## Hole masses of p-PbTe from pocket areas and densities

**Model.** Hole energy $E>0$ is measured downward from the valence-band edge at L, and momentum $\mathbf p$ from the L point, with $p_2$ along the pocket's long axis. In the Cohen model

$$\left(E-\frac{p_2^2}{2m_2}\right)\left(E+E_g+\frac{p_2^2}{2m_2'}\right)=E_g\left(\frac{p_1^2}{2m_1}+\frac{p_3^2}{2m_3}\right).$$

At $p_1=p_3=0$ the roots are $E=p_2^2/2m_2$ and $E=-E_g-p_2^2/2m_2'$. Thus $m_2$ belongs to the valence band and $m_2'$ to the conduction band. Define

$$m_\perp=\sqrt{m_1m_3},\qquad r=m_2/m_2',\qquad g=1+r/5,\qquad x=E/E_g .$$

The holes are taken as fully degenerate, with $E$ the Fermi energy, and they occupy four equivalent L pockets with twofold spin degeneracy. The gap is held fixed at the compiled low-temperature value $E_g=$ 0.19 eV (arXiv:2302.06325).

**Data.** The following values for two samples are made for the exercise. The oscillation frequency $F$ and cyclotron mass $m_c$ belong to the pocket whose long axis lies along the magnetic field; $p$ is the total hole density. The uncertainties are independent standard deviations.

| Quantity | Sample A | Sample B |
|---|---|---|
| $F$ (T) | 5.42 ± 0.01 | 47.3 ± 0.1 |
| $m_c/m_e$ | not measured | 0.066 ± 0.0005 |
| $p$ (cm⁻³) | 8.83 × 10¹⁷ ± 0.5 % | 2.05 × 10¹⁹ ± 0.5 % |

Find $m_\perp$, $m_2$, $m_2'$ and both Fermi energies.

### Forward relations

At fixed $p_2$ the section is an ellipse of area

$$A(p_2)=\frac{2\pi m_\perp}{E_g}\left(E-\frac{p_2^2}{2m_2}\right)\left(E+E_g+\frac{p_2^2}{2m_2'}\right).$$

By symmetry $A$ is stationary at $p_2=0$. With $F=A(0)/(2\pi e\hbar)$ and $m_c=(2\pi)^{-1}\partial A(0)/\partial E$,

$$e\hbar F=m_\perp E_g\,x(1+x),\qquad m_c=m_\perp(1+2x).$$

For the density, put $p_2=s\sqrt{2m_2E}$ and integrate over $-1\le s\le1$:

$$\int_{-1}^{1}(1-s^2)(1+x+rxs^2)\,ds=\frac43(1+gx).$$

Multiplying the resulting momentum volume by $2/(2\pi\hbar)^3$ gives, per pocket,

$$n=\frac p4=\frac{(2E)^{3/2}\sqrt{m_1m_2m_3}}{3\pi^2\hbar^3}\left[1+\left(1+\frac{m_2}{5m_2'}\right)\frac{E}{E_g}\right].$$

### Inversion

Eliminating $x$ from the relations for sample B gives $m_\perp^2+(4e\hbar F_B/E_g)m_\perp=m_c^2$, whose positive root is

$$m_\perp=\sqrt{b^2+m_c^2}-b,\qquad b=\frac{2e\hbar F_B}{E_g}.$$

Then

$$x_B=\frac12\left(\frac{m_c}{m_\perp}-1\right),\qquad x_A=\frac12\left(\sqrt{1+\frac{4e\hbar F_A}{m_\perp E_g}}-1\right).$$

The density ratio removes $m_2$:

$$q\equiv\frac{p_B}{p_A}\left(\frac{x_A}{x_B}\right)^{3/2}=\frac{1+gx_B}{1+gx_A}
\quad\Rightarrow\quad g=\frac{q-1}{x_B-qx_A},\qquad r=5(g-1).$$

Here $q=$ 1.580. The density of sample A then fixes $m_2$:

$$\sqrt{m_2}=\frac{3\pi^2\hbar^3\,p_A/4}{(2E_A)^{3/2}m_\perp(1+gx_A)}.$$

### Propagation of errors

To first order, write $\delta_X=\delta X/X$. Differentiating the equation for $m_\perp$ gives

$$\delta_{m_\perp}=\frac{(1+2x_B)^2\delta_{m_c}-2x_B(1+x_B)\delta_{F_B}}{1+2x_B+2x_B^2}.$$

For each sample, $\delta_x=w(\delta_F-\delta_{m_\perp})$ with $w=(1+x)/(1+2x)$. Let $s_i=\frac32+gx_i/(1+gx_i)$. Differentiating the logarithm of the density ratio yields

$$\delta r=\frac{5(1+gx_A)(1+gx_B)}{x_B-x_A}\left[\delta_{p_B}-\delta_{p_A}-s_B\delta_{x_B}+s_A\delta_{x_A}\right],$$

and the equation for $m_2$ yields

$$\delta_{m_2}=2\left[\delta_{p_A}-s_A\delta_{x_A}-\delta_{m_\perp}-\frac{x_A\,\delta r}{5(1+gx_A)}\right].$$

Inserting $\delta_x$ and $\delta_{m_\perp}$ expresses both through independent data, with these coefficients:

| Relative error in | Coefficient in $\delta r$ | Coefficient in $\delta_{m_2}$ |
|---|---|---|
| $p_A$ | −20.2 | 2.72 |
| $p_B$ | 20.2 | −0.715 |
| $F_A$ | 29.9 | −4.02 |
| $F_B$ | −27.6 | 0.343 |
| $m_c$ | −2.35 | 1.68 |

Each coefficient is multiplied by its datum's relative uncertainty, and the products are added in quadrature. For $m_2'=m_2/r$, the coefficients of $\delta_{m_2}-\delta r/r$ are formed first, which retains the correlation between $m_2$ and $r$.

### Result

| Parameter | Inferred value |
|---|---|
| $m_\perp/m_e$ | 0.0300 ± 0.0004 |
| $E_A$ (meV) | 19.0 ± 0.2 |
| $E_B$ (meV) | 114.1 ± 1.1 |
| $r$ | 1.56 ± 0.16 |
| $m_2/m_e$ | 0.298 ± 0.006 |
| $m_2'/m_e$ | 0.191 ± 0.023 |

The two densities supply 75 % of the variance of $r$. The inferred values satisfy $r<1+1/x$ in both samples, so $A$ decreases with $|p_2|$ and the pockets have no waist.

The data also test the Lax model, $E(1+E/E_g)=\sum_i p_i^2/2m_i$. Its central section is the same, but its density has $(1+x)^{3/2}$ in place of $1+gx$. It therefore requires $p_B/p_A=(F_B/F_A)^{3/2}=$ 25.8, whereas the data give 23.2. The logarithms of these ratios differ by 0.105, with standard deviation 0.0082. The discrepancy exceeds five standard deviations, so these data reject the Lax form without requiring a value for $E_g$.

Can the Lax model, matched to sample A, also give the density of sample B? The plot shows the scaled density $(p/p_A)(F_A/F)^{3/2}$ against $F$, with $m_\perp$, $r$ and $E_g$ of the Cohen model held at 0.0300 $m_e$, 1.56 and 0.19 eV. The Lax value stays at 1 while sample B lies at 0.901; the Cohen curve falls with $F$ and passes through both samples, from which its parameters were inferred.

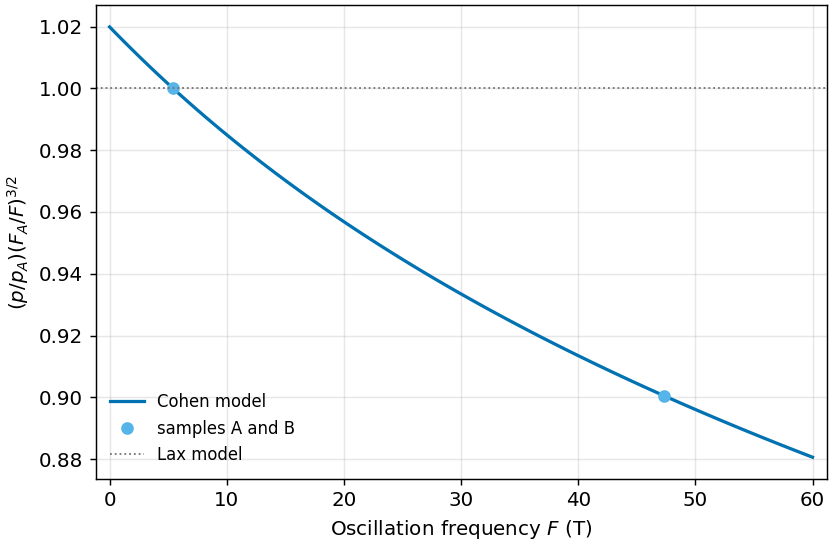

